# Residual weight error after global drift compensation

A weight is stored as the conductance $G$ of one phase-change cell, with a fixed positive factor between weight and conductance. Relative errors of the weight and of the conductance are then equal. The problems below follow such a weight through drift and through a rescaling shared by the whole array.

**Premises and conventions**

- At the reference time $t_0$ the conductance is $G_0>0$, and this value counts as the correct weight.
- For $t>t_0$ each cell follows $G(t)=G_0\,(t/t_0)^{-\nu}$, with its own constant exponent $\nu$.
- Over the cells, $\nu$ is Gaussian with mean $\bar\nu$ and standard deviation $s>0$, and it is independent of $G_0$.
- Reads add no noise. The averages of $G_0$ and $G_0^2$ are finite.
- $\ln$ is the natural logarithm, $L=\ln(t/t_0)$, and $u=sL$. Both $L$ and $u$ are positive pure numbers.
- $\langle\cdot\rangle$ is the average over the population of cells.

## Problem 1: the mean decay factor

Write the drift as a factor $D=G/G_0$. Find $\langle D\rangle$ and $\langle D^2\rangle$.

**Solution.** Since $(t/t_0)^{-\nu}=e^{-\nu L}$, the power law in time is an exponential in the exponent $\nu$. Put $\nu=\bar\nu+sz$, where $z$ is a Gaussian variable of mean 0 and variance 1. Then

$$D=e^{-\bar\nu L}\,e^{-uz}.$$

For a number $k$, the average of $e^{-kuz}$ is

$$\langle e^{-kuz}\rangle=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-kuz-z^2/2}\,dz .$$

Completing the square gives

$$-kuz-\frac{z^2}{2}=-\frac{(z+ku)^2}{2}+\frac{k^2u^2}{2}.$$

The shifted Gaussian integrates to $\sqrt{2\pi}$, so $\langle e^{-kuz}\rangle=e^{k^2u^2/2}$. With $k=1$ and $k=2$,

$$A\equiv\langle D\rangle=e^{-\bar\nu L+u^2/2},\qquad \langle D^2\rangle=e^{-2\bar\nu L+2u^2}.$$

The mean decay factor $A$ is larger than $e^{-\bar\nu L}$, the decay of a cell with the mean exponent. The cells that drift slowly raise the average by more than the fast ones lower it, because $e^{-uz}$ is convex in $z$.

## Problem 2: the global rescaling

All conductances at time $t$ are multiplied by one common factor, chosen so that the population mean returns to its value at $t_0$. Find this factor and the compensated conductance $G_c$ of a cell.

**Solution.** Because $\nu$ and $G_0$ are independent, the average of the product is the product of the averages:

$$\langle G\rangle=\langle G_0D\rangle=\langle G_0\rangle A .$$

The factor that restores the mean is therefore $1/A$. A cell then has

$$G_c=\frac{G}{A}=G_0X,\qquad X=\frac{D}{A}=e^{-uz-u^2/2}.$$

The mean exponent $\bar\nu$ has cancelled. What remains in $X$ is the cell's own deviation $z$, scaled by $u$, and the constant $-u^2/2$ that makes $\langle X\rangle=1$.

Two consequences follow. First, the rescaling removes the common part of the drift whatever the size of $\bar\nu$. Second, it leaves the ratio of any two conductances as it was before the rescaling, since both are multiplied by the same number. The errors between cells have to survive it.

## Problem 3: the residual error

Define the relative rms weight error by

$$q^2=\frac{\langle(G_c-G_0)^2\rangle}{\langle G_0^2\rangle}.$$

Express $q$ through $s$ and $L$.

**Solution.** The error of one cell is $G_c-G_0=G_0(X-1)$. Independence lets the average factorise:

$$\langle(G_c-G_0)^2\rangle=\langle G_0^2\rangle\,\langle(X-1)^2\rangle .$$

The factor $\langle G_0^2\rangle$ drops out of $q^2$, so the distribution of programmed conductances doesn't enter. With $\langle X\rangle=1$,

$$q^2=\langle X^2\rangle-2\langle X\rangle+1=\langle X^2\rangle-1 .$$

The second moment follows from Problem 1 with $k=2$:

$$\langle X^2\rangle=e^{-u^2}\langle e^{-2uz}\rangle=e^{-u^2}e^{2u^2}=e^{u^2}.$$

Hence

$$\boxed{\,q=\sqrt{e^{s^2L^2}-1}\,}$$

The same value holds within any group of cells programmed to one conductance, because $X$ has the same distribution in each group. The absolute rms error in such a group is $qG_0$.

## Problem 4: the small-spread form

Show that $q$ approaches $sL$ for small $sL$, find the first correction, and enclose $q$ between two simple bounds.

**Solution.** The exponential series gives

$$e^{u^2}-1=u^2\left(1+\frac{u^2}{2}+\frac{u^4}{6}+\dots\right).$$

Taking the square root and keeping the first correction,

$$q=u\left(1+\frac{u^2}{4}+O(u^4)\right).$$

So $q/u\to1$ as $u\to0$, and the first relative correction is $u^2/4$.

For the bounds, write

$$e^{u^2}-1=\int_0^{u^2}e^{y}\,dy .$$

On the interior of the interval the integrand lies between 1 and $e^{u^2}$. The integral therefore lies between $u^2$ and $u^2e^{u^2}$, which gives

$$u<q<u\,e^{u^2/2}\qquad(u>0).$$

The estimate $sL$ is thus a lower bound: it understates the error at every positive spread. In the small-spread form, the error grows by the same amount for each further decade of time, namely by $s\ln 10$.

## Problem 5: how the errors are distributed

After compensation the mean is right. What fraction of the cells lies below its correct weight?

**Solution.** A cell is too low when $X<1$, which means $-uz-u^2/2<0$, or $z>-u/2$. The Gaussian probability of this is

$$P(X<1)=\frac12\left[1+\operatorname{erf}\left(\frac{u}{2\sqrt2}\right)\right].$$

This exceeds one half for every $u>0$. The median of $X$ is found at $z=0$ and equals $e^{-u^2/2}$, which is below 1. The majority of cells is therefore too low, and a minority with larger positive errors balances the mean.

The asymmetry shows at one standard deviation of the exponent. A cell with $z=1$ has $X=e^{-u-u^2/2}$, and a cell with $z=-1$ has $X=e^{u-u^2/2}$. Their product is $e^{-u^2}$, so the two factors are not reciprocals of each other.

## Problem 6: two other choices of the common factor

Suppose the common factor is $c/A$ instead of $1/A$. Find the error as a function of $c$. Compare three choices: restoring the mean, undoing the decay of the mean exponent, and minimising the rms error.

**Solution.** The compensated conductance is now $cG_0X$. Its relative mean square error is

$$\varepsilon^2(c)=\langle(cX-1)^2\rangle=c^2e^{u^2}-2c+1 .$$

*Restoring the mean* is $c=1$ and returns $\varepsilon^2=e^{u^2}-1$.

*Undoing the mean exponent* means multiplying by $e^{\bar\nu L}$. Since $A=e^{-\bar\nu L+u^2/2}$, this is $c=e^{u^2/2}$, and

$$\varepsilon^2=e^{2u^2}-2e^{u^2/2}+1 .$$

*Minimising the error* requires $2ce^{u^2}-2=0$, so $c=e^{-u^2}$. Insertion gives

$$\varepsilon^2_{\min}=1-e^{-u^2}.$$

The function $\varepsilon^2(c)$ is an upward parabola with its minimum at $e^{-u^2}<1$. Since $1<e^{u^2/2}$, the error increases in the order: least squares, mean decay factor, mean exponent. All three mean square errors begin with $u^2$, so the choices agree to leading order in $sL$.

The least-squares choice has a price. It leaves the average conductance at $e^{-u^2}$ times its correct value, whereas $c=1$ leaves no error in the average. The boxed result holds for division by the mean of the decay factor, $A=\langle D\rangle$, not by the decay at the mean exponent, $e^{-\bar\nu L}$.

## Problem 7: when the rescaling pays

Compare the compensated error $q$ with the error of the uncompensated array, for $0<A<1$.

**Solution.** Without compensation the relative error of a cell is $D-1$. Split it into a random part and a common part:

$$D-1=AX-1=A(X-1)-(1-A).$$

The random part has zero mean, so the cross term vanishes on averaging:

$$\varepsilon_{\rm raw}^2=A^2q^2+(1-A)^2 .$$

The rescaling removes the common loss $(1-A)^2$, but it also enlarges the random part from $A^2q^2$ to $q^2$. It reduces the rms error when $q^2<A^2q^2+(1-A)^2$. Dividing $q^2(1-A^2)<(1-A)^2$ by the positive number $1-A^2$ yields

$$q^2<\frac{1-A}{1+A}.$$

A large common decay makes $A$ small and the right-hand side large. A small common decay with a wide spread can violate the condition, and then the rescaling increases the rms weight error even though it restores the mean.

## Problem 8: from one cell to sums of cells

Let the exponents of different cells be independent. A circuit forms $S=\sum_i a_iG_{c,i}$ with fixed coefficients $a_i$. For given programmed values $G_{0,i}$, find the rms error of $S$. Apply the result to a differential pair and to a reference sum that measures $A$.

**Solution.** The error is $\sum_i a_iG_{0,i}(X_i-1)$. Its terms are independent and have zero mean, so their variances add:

$$\sigma_S=q\,\sqrt{\sum_i a_i^2G_{0,i}^2}\,.$$

*Differential pair.* A signed weight is proportional to $G_+-G_-$, with coefficients $1$ and $-1$. Let $r=G_{0,-}/G_{0,+}$ with $r\ne1$. The relative rms error is

$$\frac{\sigma_S}{|G_{0,+}-G_{0,-}|}=q\,\frac{\sqrt{1+r^2}}{|1-r|}.$$

For $r>0$ this is larger than $q$, because $1+r^2>(1-r)^2$. Subtraction reduces the signal, while the independent errors still add in squares.

*Reference sum.* The factor $A$ can be estimated as $\hat A=\sum_iG_i/\sum_iG_{0,i}$ over $N$ reference cells. Here $G_i=AG_{0,i}X_i$, so the mean of $\hat A$ is $A$. For equal $G_{0,i}$ its relative standard deviation is

$$\frac{\sigma_{\hat A}}{A}=\frac{q\sqrt{N}\,G_0}{NG_0}=\frac{q}{\sqrt N}.$$

More reference cells sharpen the common factor. They don't reduce $q$ itself, which belongs to the individual cells.

## Problem 9: the time at which a tolerance is reached

At what time $t_\varepsilon$ does the compensated error reach a tolerance $\varepsilon>0$? What does halving $s$ gain?

**Solution.** Set $e^{s^2L^2}-1=\varepsilon^2$ and solve for the positive root:

$$L_\varepsilon=\frac{\sqrt{\ln(1+\varepsilon^2)}}{s},\qquad t_\varepsilon=t_0\,e^{L_\varepsilon}.$$

The error $q$ rises steadily with $L$, so the tolerance is met before $t_\varepsilon$ and missed after it.

Halving $s$ doubles $L_\varepsilon$. The ratio $t_\varepsilon/t_0$ is therefore squared. A reduced spread of exponents acts on the logarithm of the usable time, whereas a change of $\bar\nu$ leaves $t_\varepsilon$ untouched.

## Problem 10: reset states after one hour

A model array holds its weights in high-resistance reset states with $s=0.03$. Find the residual error after one hour, $t=3600$ s. Take an assumed reference time $t_0=1$ s and an assumed mean exponent $\bar\nu=0.1$. Then judge the rescaling, the small-spread estimate, a differential pair with $r=0.5$, and the time at which the error reaches $\varepsilon=0.1$.

**Solution.** The logarithm of the time ratio and the scaled spread are

$$L=\ln\frac{t}{t_0}=8.19,\qquad u=sL=0.246.$$

The boxed result gives

$$q=\sqrt{e^{u^2}-1}=0.2494.$$

This is the relative rms error of a single-cell weight after the mean decay factor has been divided out. The estimate $sL$ is lower, and the ratio $q/(sL)$ exceeds 1 by 0.015. The assumed $\bar\nu$ has no part in $q$; the assumed $t_0$ enters through $L$.

**Growth with time.** The same $s$ and $t_0$ give:

| $t$ in s | $L$ | $sL$ | $q$ |
|---|---|---|---|
| 10 | 2.30 | 0.0691 | 0.0692 |
| 60 | 4.09 | 0.123 | 0.123 |
| 600 | 6.40 | 0.192 | 0.194 |
| 3600 | 8.19 | 0.246 | 0.249 |

**Effect of the rescaling.** The mean decay factor is $A=0.454$. Without compensation the relative rms error would be

$$\varepsilon_{\rm raw}=\sqrt{A^2q^2+(1-A)^2}=0.557.$$

The condition of Problem 7 compares $q^2=0.0622$ with $(1-A)/(1+A)=0.375$. It is met, so the rescaling lowers the error in this model. The Gaussian assigns negative exponents to a fraction 4.3 × 10⁻⁴ of the cells; the averages above include them.

How much of the weight error does the rescaling remove as the array drifts? The relative rms error is plotted against time up to one hour, with and without the rescaling, for $s=0.03$, $\bar\nu=0.1$ and $t_0=1$ s. The compensated error is the lower one throughout and the gap widens with time, but $q$ keeps growing too and crosses the tolerance $\varepsilon=0.1$ well before the hour is over.

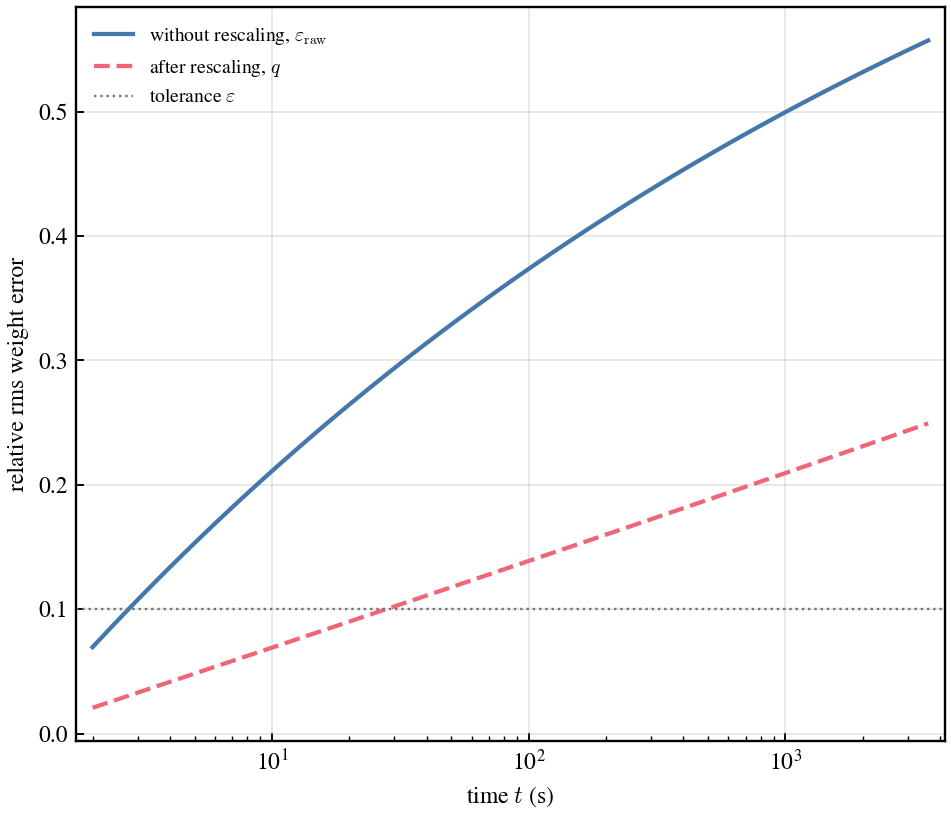

**Choice of factor.** Least squares would give an rms error of 0.2420, and undoing the mean exponent would give 0.2589. These values enclose $q$, in the order derived in Problem 6.

**Distribution.** A fraction 0.549 of the cells lies below its correct weight. A cell whose exponent is one standard deviation above the mean retains 0.759 of its correct weight after compensation. A cell one standard deviation below the mean exponent stands at 1.24 times its correct weight.

**Differential pair.** With both cells in reset states of the same $s$, independent exponents and $r=0.5$, the relative rms error of the signed weight is 0.558.

**Reference cells.** To determine $A$ with a relative standard deviation of at most 0.01, the reference sum needs $N\ge(q/0.01)^2$. The smallest whole number is $N=623$ equal cells.

**Time to tolerance.** The error reaches 0.1 at

$$t_\varepsilon=t_0\exp\left(\frac{\sqrt{\ln(1+\varepsilon^2)}}{s}\right)=27.8\ \text{s}.$$

This is earlier than one hour. To hold the same tolerance up to one hour with a single common factor $1/A$, the spread of exponents would have to be at most

$$s_{\max}=\frac{\sqrt{\ln(1+\varepsilon^2)}}{L}=0.0122.$$